Alignment shift from a tilted groove floor: limits and scaling

Problem

A silicon mark of pitch P has grooves of width w, filled and covered by flat-topped oxide of refractive index N. The optical depth (N times the geometric depth) is d + Dx/w for |x| < w/2, with |D| ≤ 2d. The mark is read at normal incidence and vacuum wavelength λ in orders +n and −n, with nλ < P. Find the apparent shift, its limits and its crossovers.

Premises

The field is scalar, with time factor exp(−iωt). The mark is a thin phase mask: land and floor have the same reflection coefficient, which is divided out, while sidewalls and the oxide top do not reflect. Thus r(x) = 1 on the land and r(x) = exp[4πi(d + Dx/w)/λ] in the groove. Integration over one period gives the amplitudes

c± = (1/P) ∫ r(x) exp(∓2πinx/P) dx.

A translation by x₀ multiplies c₊/c₋ by exp(−4πinx₀/P). The apparent shift, defined modulo P/(2n), is therefore

X = −[P/(4πn)] arg(c₊/c₋).

(a) Dimensional analysis

Five lengths give four ratios. The substitution x = wu shows that P/λ drops out of c₊/c₋ and that n combines with w/P, leaving

q = πnw/P, θ = 2πd/λ, ε = 2πD/λ.

A uniform reflector contributes nothing to these orders, so integrate r − 1 over the groove. With S(q) = (sin q)/q,

c± = (w/P)[exp(2iθ) S(q ∓ ε) − S(q)]. (1)

Define a± = S(q ∓ ε)/S(q) and b± = (a± − 1)/(a± + 1). The bracket factors as

i S(q) exp(iθ) (1 + a±) sin θ (1 − i b± cot θ).

For S(q) ≠ 0, sin θ ≠ 0 and a± > −1,

X = [P/(4πn)] [arctan(b₊ cot θ) − arctan(b₋ cot θ)]. (2)

The shift is odd in D and has period λ/2 in d, so deep grooves repeat the behaviour of shallower ones.

(b) Small and large tilt

Let g = −S′/S = 1/q − cot q, with primes denoting derivatives in q. Expanding b± = tanh(½ ln a±) gives

b± = ±εg/2 − ε²g′/4 ± ε³(g″/12 − g³/24) + O(ε⁴).

The even powers cancel in (2):

X = [P/(4πn)] cot θ [εg + ε³(g″/6 − g³/(12 sin²θ)) + O(ε⁵)]. (3)

The linear result, valid when the higher terms are small beside εg, is

X₁ = [PD/(2nλ)] (1/q − cot q) cot(2πd/λ). (4)

For |ε| → ∞ at fixed q, the a± fall as 1/ε, and (1) gives arg(c₊/c₋) ≈ −(a₊ − a₋) sin 2θ. Since a₊ − a₋ ≈ −(2q/ε) cos ε,

X = −[w/(2ε)] cos ε sin 2θ + O(1/ε²).

(c) Depth

Near d = λ/4, put ξ = θ − π/2. Then

X₁ = −[πPgD/(nλ²)] (d − λ/4)(1 + ξ²/3 + …).

By (2), the null at d = λ/4 survives at any tilt with a± > −1.

For shallow grooves,

X₁ = [PgD/(4πnd)] (1 − θ²/3 + …),

whose leading term is independent of wavelength.

Near a pole of (4) at nonzero depth, put η = θ − kπ with k = 1, 2, …, and let ε and η tend to zero at fixed ratio, with g ≠ 0. Equations (2) and (1) become

X ≈ [P/(2πn)] arctan[εg/(2η)], (5)

|c±|² ≈ (w/P)² S(q)² (4η² + ε²g²).

The crossover lies at |η| = |εg|/2, that is, at

|d − kλ/2| = |gD|/2.

There (4) overestimates the shift by the factor 4/π. Closer to the pole the shift saturates,

|X| ≈ [P/(4n)] [1 − 4|η|/(π|εg|)],

and the intensity at η = 0 scales as D². The limits ±P/(4n) on the two sides are the same reading modulo P/(2n).

(d) Width and order

For q ≪ 1, g = q/3 + q³/45 + …, so

X₁ = [πwD/(6λ)] cot θ (1 + q²/15 + …).

Pitch and order drop out of the leading term. If also θ ≪ 1, X₁ tends to wD/(12d), the centroid of the groove cross-section. For large q at fixed nonzero cot q, g tends to −cot q and X₁ falls as 1/n.

A level groove has missing orders at q = mπ, with m = 1, …, n − 1. For small s = q − mπ, g ≈ −1/s, and the relative correction in (3) becomes

(ε/s)² [1/3 − 1/(12 sin²θ)].

For |sin θ| of order one, the crossover is thus at |s| of order |ε|, or |w − mP/n| of order 2P|D|/(nλ). At s = 0 and 0 < |ε| < π, (1) gives c₊/c₋ = −(mπ + ε)/(mπ − ε). This is negative, so |X| = P/(4n) at any depth.

The factor g first vanishes at q₀ = 4.493, a root of tan q = q that is accessible for n ≥ 2. There g″ = −2/q₀, and (3) leaves the cubic shift

X ≈ −Pε³ cot θ/(12πnq₀). (6)

(e) Numbers

Take λ = 532 nm, P = 8000 nm, w = 4000 nm, n = 1 and a geometric depth change of 1 nm across the floor. The index N = 1.5 is an assumed parameter, so the results are the model's. Then D = 1.50 nm, ε = 0.0177, g = 0.637 and X₁ = (7.18 nm) cot θ. For geometric depth t = d/N:

t (nm) | X₁ from (4) (nm) | X from (2) (nm) | |c₊|²
20 | 19.41 | 19.41 | 0.0493
60 | 3.996 | 3.996 | 0.313
120 | −4.453 | −4.453 | 0.296
170 | −54.95 | −54.92 | 0.00689
177 | −1216 | −970.6 | 2.71 × 10⁻⁵

The quarter-wave null lies at t = 88.67 nm, with a slope of −0.127 nm of shift per nm of depth. The half-wave pole lies at t = 177.33 nm, with crossovers 0.318 nm to either side and saturation at 2000 nm. For the last row, (5) gives −970.7 nm, within 1% of (2).

The distance λ/(2N) − t below the half-wave pole is varied in the plot of |X|, with n = 1, D = 1.50 nm and λ, P, w and N as above. The linear result (4) follows (2) well outside the crossover at 0.318 nm but diverges inside it, where the full shift saturates at 2000 nm. The form (5) follows (2) through the crossover and departs from it only at tens of nanometres from the pole, as the shift falls towards the quarter-wave null.

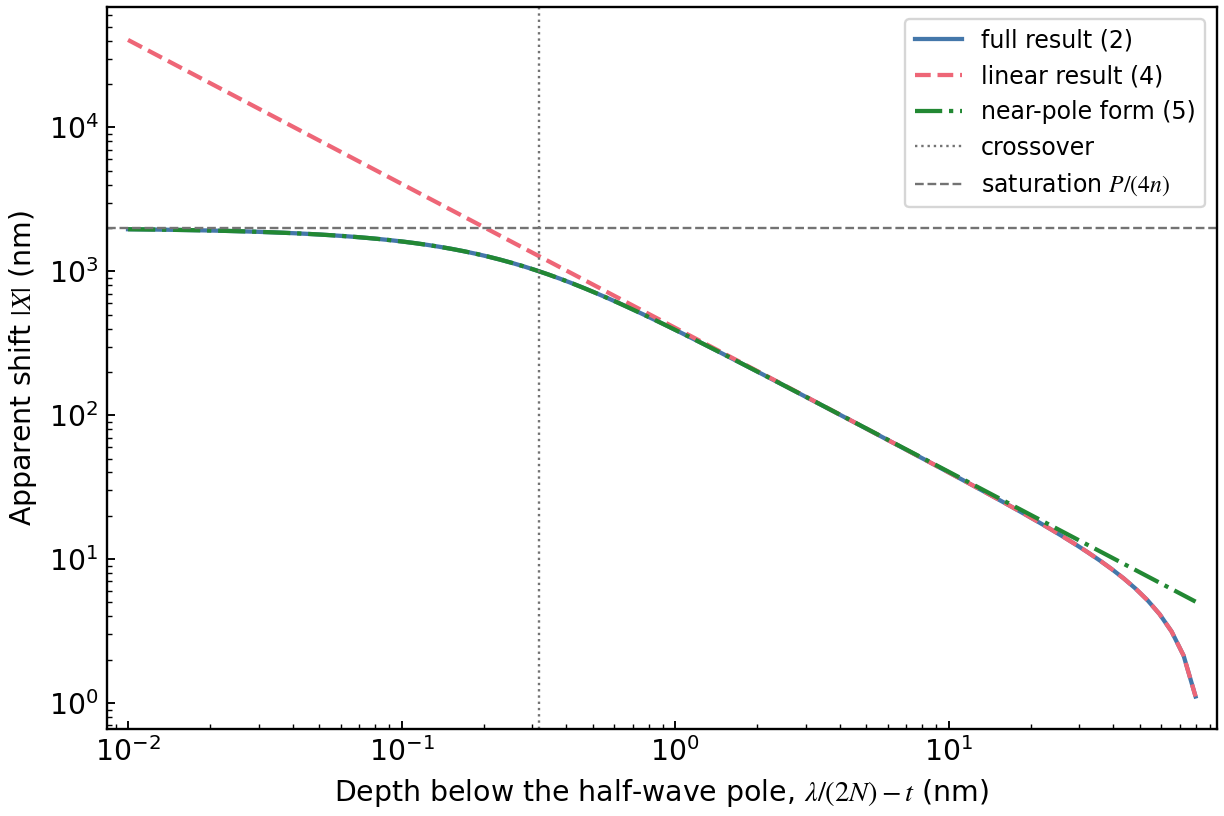

For n = 2 this width is a missing-order point, and |s| = |ε| corresponds to a width error of 22.6 nm. Widening the groove to 5721 nm makes g vanish for n = 2; at t = 60 nm, (6) then leaves a shift of −7.3 × 10⁻⁵ nm.